SURFACE-ENERGY DEPTH SCALE AND SPECTRUM HEIGHT IN ION BACKSCATTERING

1. Quantities and conventions

Ions of mass M₁ and energy E₀ hit a flat film. One ion scatters from a film atom at depth x and leaves with energy E₁.

- x: depth along the surface normal, x = 0 at the surface.
- θ₁, θ₂: angles of the inward and outward paths to the normal, both below π/2.
- θ: scattering angle in the laboratory, the angle between the two directions of motion.
- E(x): ion energy just before the collision. E₁(x): energy on leaving the film.
- N: formula units per volume. For a film of one element, N counts atoms.
- m: atoms of the scattering element per formula unit. For one element, m = 1.
- ε(E) = −(1/N) dE/ds: stopping cross-section per formula unit, with s the path length. Its unit is energy times area.
- σ(E): differential scattering cross-section per atom and per steradian, in the laboratory, averaged over the detector.
- Q: number of incident ions (not their charge). Ω: detector solid angle. δE: width of one energy channel.

A prime on ε means d/dE. Derivatives in depth are written d/dx.

Two results are sought: the relation between E₁ and x near the surface, and the counts H in a channel just below the surface edge.

2. Premises

P1. The film is uniform, and its atoms are placed at random with respect to the beam.
P2. Each detected ion has made one large-angle collision. Its paths before and after are straight.
P3. The collision is elastic and non-relativistic. The struck atom is free and at rest, with mass M₂ > M₁.
P4. Between entrance and exit, apart from the collision, the ion slows continuously at the rate Nε(E). Spread about this mean loss is left out of the model.
P5. ε is positive and continuously differentiable over the energies used.
P6. The number of ions reaching each depth is Q. The detector counts every scattered ion that enters Ω and resolves energy perfectly.
P7. σ is continuous in energy.

3. Energy kept in the collision

Let p₀ and p₁ be the ion momenta before and after, y = p₁/p₀ and r = M₁/M₂.

Momentum conservation gives the recoil momentum q:
  q² = p₀² + p₁² − 2p₀p₁ cosθ.

Energy conservation reads
  p₀²/(2M₁) = p₁²/(2M₁) + q²/(2M₂).

Multiply by 2M₁/p₀² and insert q²:
  1 = y² + r(1 + y² − 2y cosθ),
  (1 + r)y² − 2r y cosθ − (1 − r) = 0.

The product of the roots is −(1 − r)/(1 + r), which is negative for r < 1. One root is therefore positive, and y, a ratio of magnitudes, must be that root:
  y = (r cosθ + w)/(1 + r), w = √(1 − r² sin²θ).

The square root came from r² cos²θ + 1 − r² = 1 − r² sin²θ. Kinetic energy goes as momentum squared, so the ion keeps the fraction
  K = y² = [(w + r cosθ)/(1 + r)]². (1)

K depends on r and θ but not on energy. An ion that arrives with E starts its way out with KE.

4. Slowing on the two paths

The inward path to depth x has length x/cosθ₁. Separating dE/ds = −Nε(E) and integrating gives
  ∫ from E(x) to E₀ of dE′/ε(E′) = N x/cosθ₁. (2)

The outward path has length x/cosθ₂ and runs from energy KE(x) down to E₁(x):
  ∫ from E₁(x) to KE(x) of dE′/ε(E′) = N x/cosθ₂. (3)

Here E′ is an integration variable. Set a = N/cosθ₁ and b = N/cosθ₂.

Differentiate (2) with respect to x. The upper limit is fixed, so
  −(1/ε(E)) dE/dx = a, hence dE/dx = −aε(E). (4)

Differentiate (3). Both limits move:
  (K/ε(KE)) dE/dx − (1/ε(E₁)) dE₁/dx = b.

Insert (4) and solve:
  dE₁/dx = −ε(E₁) G(x), G(x) = K a ε(E)/ε(KE) + b. (5)

Equation (5) holds at every depth from which the ion emerges under the premises.

5. Depth scale at the surface

At x = 0 no energy has been lost on either path, so E = E₀ and E₁ = KE₀. Write ε₀ = ε(E₀) and ε_K = ε(KE₀). Then (5) becomes
  dE₁/dx at 0 = −ε_K (K a ε₀/ε_K + b) = −(K a ε₀ + b ε_K).

Take out N and define the stopping cross-section factor
  [ε] = K ε(E₀)/cosθ₁ + ε(KE₀)/cosθ₂. (6)

The slope is −N[ε]. The first-order Taylor expansion about the surface is therefore

  KE₀ − E₁ = [ε] N x. (7)

This is the surface-energy depth scale. The first term of [ε] carries K because energy lost on the way in reduces the energy before the collision, and the collision passes on the fraction K of that reduction. Energy lost on the way out reduces E₁ directly.

6. The next term

The second derivative shows what "near the surface" requires. From (5),
  d²E₁/dx² = −ε′(E₁)(dE₁/dx)G − ε(E₁) dG/dx.

With (4), the derivative of G at the surface is
  dG/dx = −K a² ε₀ [ε₀′/ε_K − K ε₀ ε_K′/ε_K²],
where ε₀′ and ε_K′ are the slopes of ε at E₀ and KE₀.

Also G(0) = N[ε]/ε_K and dE₁/dx = −N[ε]. Inserting these,
  d²E₁/dx² at 0 = K a² ε₀ ε₀′ + (ε_K′/ε_K)(N²[ε]² − K² a² ε₀²).

Since N[ε] = K a ε₀ + b ε_K, the last bracket equals b ε_K(N[ε] + K a ε₀). Thus
  C ≡ d²E₁/dx² at 0 = K a² ε₀ ε₀′ + b ε_K′(N[ε] + K a ε₀). (8)

To second order,
  KE₀ − E₁ = N[ε]x − Cx²/2. (9)

Equation (7) thus needs |C|x/2 ≪ N[ε], together with small higher terms. If ε is constant, ε₀′ = ε_K′ = 0 and C vanishes. In that case (5) has the constant slope −N[ε], and (7) holds at every depth from which the ion emerges.

7. Spectrum height

Consider a layer between x and x + dx. An ion crosses it along a path dx/cosθ₁. The layer presents mN dx/cosθ₁ atoms of the scattering element per unit area normal to the beam.

By the definition of σ, the number of ions scattered into the detector is
  dn = Q Ω σ(E) m N dx/cosθ₁. (10)

These ions arrive in the energy interval |dE₁| = |dE₁/dx| dx. By (5), dE₁/dx is negative throughout, so each E₁ belongs to one depth. Division gives the counts per unit energy:
  dn/dE₁ = Q Ω σ(E) m N / [cosθ₁ ε(E₁) G(x)], (11)
where dE₁ denotes the positive width of the interval.

At the surface, ε(E₁)G = N[ε] and σ(E) = σ(E₀). N cancels:
  dn/dE₁ at the edge = Q Ω m σ(E₀)/([ε] cosθ₁).

The right side of (11) is continuous. A channel just below the edge, narrow enough for (11) to be constant across it and narrower than the film's signal, therefore holds

  H = Q Ω m σ(E₀) δE/([ε] cosθ₁). (12)

For one element, m = 1:

  H = Q Ω σ(E₀) δE/([ε] cosθ₁). (13)

8. Consequences

a) Density. At fixed ε per formula unit, a denser film puts more atoms into each depth interval but spreads that interval over more energy. The two effects cancel, so H does not depend on N.

b) Angles. Multiplying (6) by cosθ₁ gives
  [ε] cosθ₁ = Kε(E₀) + ε(KE₀) cosθ₁/cosθ₂.
At fixed θ, tilting changes H through the ratio cosθ₁/cosθ₂.

c) Compounds. Each element i has its own K, hence its own edge KᵢE₀ and factor [ε]ᵢ. The stopping function ε is that of the whole compound. For elements i and j,
  Hᵢ/Hⱼ = (mᵢσᵢ/mⱼσⱼ)([ε]ⱼ/[ε]ᵢ).

d) Area. A film of thickness t has a signal of width [ε]Nt by (7). With the height held at H, the total count is
  A = H[ε]Nt/δE = QΩmσ(E₀)Nt/cosθ₁.
The stopping cancels from A. This agrees with summing (10) over the film at σ = σ(E₀).

9. A closed case: stopping proportional to velocity

Take ε(E) = s√(E/E₀), where s is the value at E₀. Integral (2) gives
  √E = √E₀ − a s x/(2√E₀).

Integral (3) gives
  √E₁ = √(KE) − b s x/(2√E₀) = √(KE₀) − (√K a + b)s x/(2√E₀).

For this stopping function, (6) reads
  [ε] = s(K/cosθ₁ + √K/cosθ₂), so N[ε] = √K(√K a + b)s.

Put u = [ε]Nx/(2KE₀). Then √E₁ = √(KE₀)(1 − u), with u < 1 for an ion that emerges. Squaring,
  KE₀ − E₁ = [ε]Nx − ([ε]Nx)²/(4KE₀) = [ε]Nx(1 − u/2). (14)

The linear scale (7) overstates the energy difference. Conversely, a depth x read back from E₁ with (7) comes out as x(1 − u/2).

The two curves leave the surface with the same slope and then separate, the linear scale (7) lying above the closed case (14). They show KE₀ − E₁ as a fraction of KE₀ against the scaled depth u, for stopping proportional to velocity; in these variables no other parameter remains. At u = 1/2 the linear scale already assigns the whole of KE₀ to the energy difference, while the closed case gives 3/4 of it.

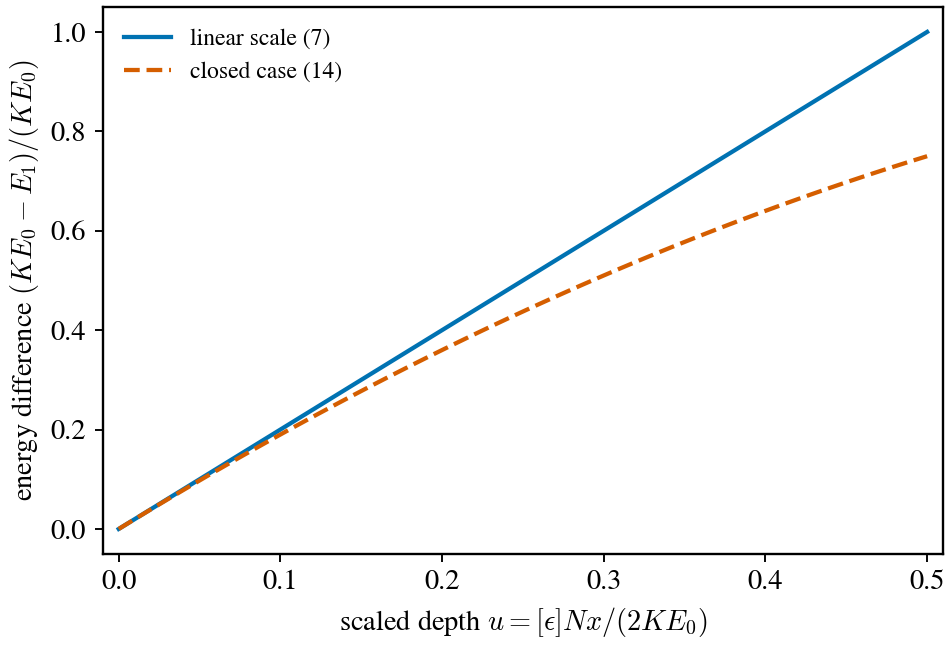

10. Cross-section for the illustration

For a bare Coulomb potential, Rutherford's formula in the centre-of-mass frame is
  σ_c = [Z₁Z₂e²/(16πε_v E_c)]²/sin⁴(θ_c/2).

Here ε_v is the vacuum permittivity, Z₁ and Z₂ are the atomic numbers, θ_c is the centre-of-mass scattering angle, and E_c = E/(1 + r) is the energy of relative motion.

In that frame the ion keeps its speed v_c. The frame itself moves at r v_c. The sine rule in the velocity triangle gives
  sin(θ_c − θ) = r sinθ, hence θ_c = θ + arcsin(r sinθ).

The same ions are counted in both frames, so σ_R sinθ dθ = σ_c sinθ_c dθ_c. The two factors are
  sinθ_c/sinθ = w + r cosθ,
  dθ_c/dθ = 1 + r cosθ/w = (w + r cosθ)/w.

Therefore
  σ_R = σ_c (w + r cosθ)²/w. (15)

Electrons screen the nucleus. The model represents this by a factor f, so that σ = fσ_R.

11. Illustration: 100 keV protons on a 5 nm HfO₂ film

The Hf signal is computed, with m = 1 and Z₁ = 1.

Given conditions:
- θ₁ = 20° and θ₂ = 40°. The beam, the normal and the detector direction lie in one plane. The component of motion along the surface keeps its sense, so θ = π − θ₁ − θ₂ = 120°.
- Q = 5 × 10¹² protons, Ω = 0.001 sr, δE = 100 eV.
- Z₂ = 72. Every Hf atom is given the mass 178.49 amu, and every O atom 15.999 amu.

Assumed model parameters:
- N = 2.8 × 10²² formula units per cm³.
- ε(E) = s√(E/E₀) with s = 6 × 10⁻¹⁴ eV cm² per formula unit.
- f = 0.85, constant over the first channel.

The results below belong to this model film.

Depth scale.
- From (1), K = 0.9832, and the Hf edge lies at KE₀ = 98.32 keV.
- From (6), [ε] = 1.40 × 10⁻¹³ eV cm² per formula unit.
- The depth scale is [ε]N = 393 eV per nm.
- From (7), the film thickness corresponds to [ε]Nt = 1.966 keV, or 19.7 channels.

Check against the closed case.
- Equation (14) gives a width of 1.956 keV.
- The linear scale is too wide by 9.83 eV.
- Read back with (7), the closed-case width gives a thickness of 4.975 nm.

Separation of the signals.
- The back edge of the Hf signal lies at 96.36 keV.
- The same kinematics puts the O edge at 82.77 keV. This is below the Hf back edge, so the O and Hf signals of the film do not overlap.

Height.
- From (15) and f, σ(E₀) = 1.02 × 10⁻²¹ cm² per steradian.
- From (12), H = 3846 counts in the first channel below the Hf edge.
- Integrating (10) over the depth belonging to that channel, with E(x) from section 9 and σ ∝ 1/E², gives 3849 counts.

For this model film, the surface-energy results are a depth scale of 393 eV per nm and an Hf height of 3850 counts per channel.